Working notes: does the trap in an Al/AlOx/Al junction conduct one way?

I consider one trap in the oxide whose conducting path is switched fully on and off by a slow neighbouring defect. The standard result says that the gate current Ig then jumps by ΔIg = q/(t1 + t2). The assumption I want to test is that electrons enter the trap from electrode 1 and leave to electrode 2, never the reverse.

Conventions and premises
q > 0 is the elementary charge, and I count current as positive when electrons go from 1 to 2. The trap has one nondegenerate state, empty or filled. Tunnelling is elastic and sequential, with rates Γ1 = 1/t1 and Γ2 = 1/t2 that do not depend on the electrode occupations. Both electrodes are at temperature T, and the bias V > 0 across the oxide is fixed. The on and off intervals are long compared with t1 and t2.

Where the assumption enters
With one-way traffic, each transferred electron costs one filling wait and one emptying wait. These are independent and exponential, with means t1 and t2. The mean cycle is t1 + t2 and its variance is t1² + t2², so

I0 = q/(t1 + t2), F0 = (t1² + t2²)/(t1 + t2)².

F is the variance of the transferred electron number divided by its mean, over a long time within an on interval. At a fixed product t1t2, I0 is largest at t1 = t2, because t1 + t2 ≥ 2√(t1t2).

The assumption sits in the waits: electrode 1 must be full at the trap energy E, and electrode 2 must be empty there.

Dropping it
Let μ1 and μ2 = μ1 − qV be the Fermi levels, and define u1 = (μ1 − E)/kT and u2 = (E − μ2)/kT, so that u1 + u2 = qV/kT. The occupations at E are

f1 = 1/(1 + e^(−u1)), f2 = 1/(1 + e^(u2)).

Now filling has the total rate a = Γ1f1 + Γ2f2, and emptying has b = Γ1(1 − f1) + Γ2(1 − f2). I count N, the net number of electrons passed to electrode 2. At long times ⟨e^(χN)⟩ grows as e^(λt), where λ is the larger eigenvalue of the rate matrix (order: empty, filled)

first row: −a, Γ1(1 − f1) + Γ2(1 − f2)e^χ
second row: Γ1f1 + Γ2f2e^(−χ), −b.

Its characteristic equation is

λ² + (Γ1 + Γ2)λ = Γ1Γ2[f1(1 − f2)(e^χ − 1) + f2(1 − f1)(e^(−χ) − 1)].

Here λ(0) = 0, λ′(0) is the mean rate of N and λ″(0) is the growth rate of its variance. Differentiating once and twice at χ = 0 gives

I = qD/(t1 + t2), D = f1 − f2,
F = coth(qV/2kT) − 2pD, p = t1t2/(t1 + t2)².

The coth comes from (f1 + f2 − 2f1f2)/(f1 − f2).

For e^(−u1) and e^(−u2) both small, the first corrections are

I ≈ I0[1 − e^(−u1) − e^(−u2)],
F ≈ F0 + 2p[e^(−u1) + e^(−u2)].

The coth adds 2e^(−u1−u2), which is second order. Back-traffic therefore lowers the step and raises the Fano factor.

A check at V → 0: the one-sided noise density 2qIF tends to 4kT dI/dV, the Johnson–Nyquist value.

What happens to the area law
If the rest of the junction carries a uniform current density J over area A, then

ΔIg/Ig,off = qD/[(t1 + t2)JA].

At fixed V, J, E, t1 and t2, D contains no area. The 1/A law survives, with a smaller prefactor.

Size in the junction
I take a model Al/AlOx/Al junction at 300 K and 0.15 V, with area 0.01 µm². My assumed parameters are t1 = 40 ns, t2 = 120 ns, μ1 − E = 0.06 eV and J = 0.1 A/cm². The ratio ħ(Γ1 + Γ2)/kT is 8.5 × 10⁻⁷, consistent with sequential tunnelling through a narrow level.

Quantity: one-way | first correction included | full
ΔIg (pA): 1.00 | 0.872 | 0.882
F: 0.625 | 0.673 | 0.676
ΔIg/Ig,off (%): 10.0 | 8.72 | 8.82

The first correction removes 12.9 % of the step; the full expression removes 11.9 %. If I read the time sum from the full step as q/ΔIg, I get 182 ns instead of the true 160 ns.

How much bias would make the assumption safe? Rewriting D gives

D = sinh(qV/2kT)/[cosh(qV/2kT) + cosh((u1 − u2)/2)] ≤ tanh(qV/4kT),

with equality when E lies midway between the Fermi levels. To keep the loss at or below 1 %, I therefore need at least

V = (4kT/q) artanh(1 − loss) = 0.274 V

at this temperature, with loss written as a fraction. That bias suffices for a midway level; any other level position needs more.

The step climbs to 99 % of its one-way value at 0.274 V if the level stays midway between the Fermi levels, but levels off near 91.1 % if μ1 − E stays at 0.06 eV. The curves give D, the ratio of the full step to q/(t1 + t2), against bias at T = 300 K.

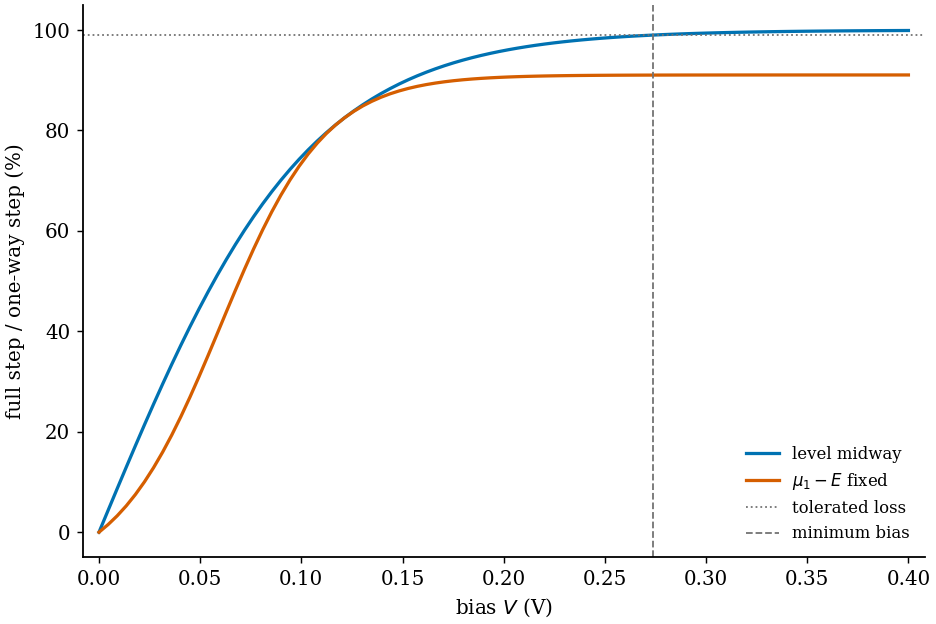

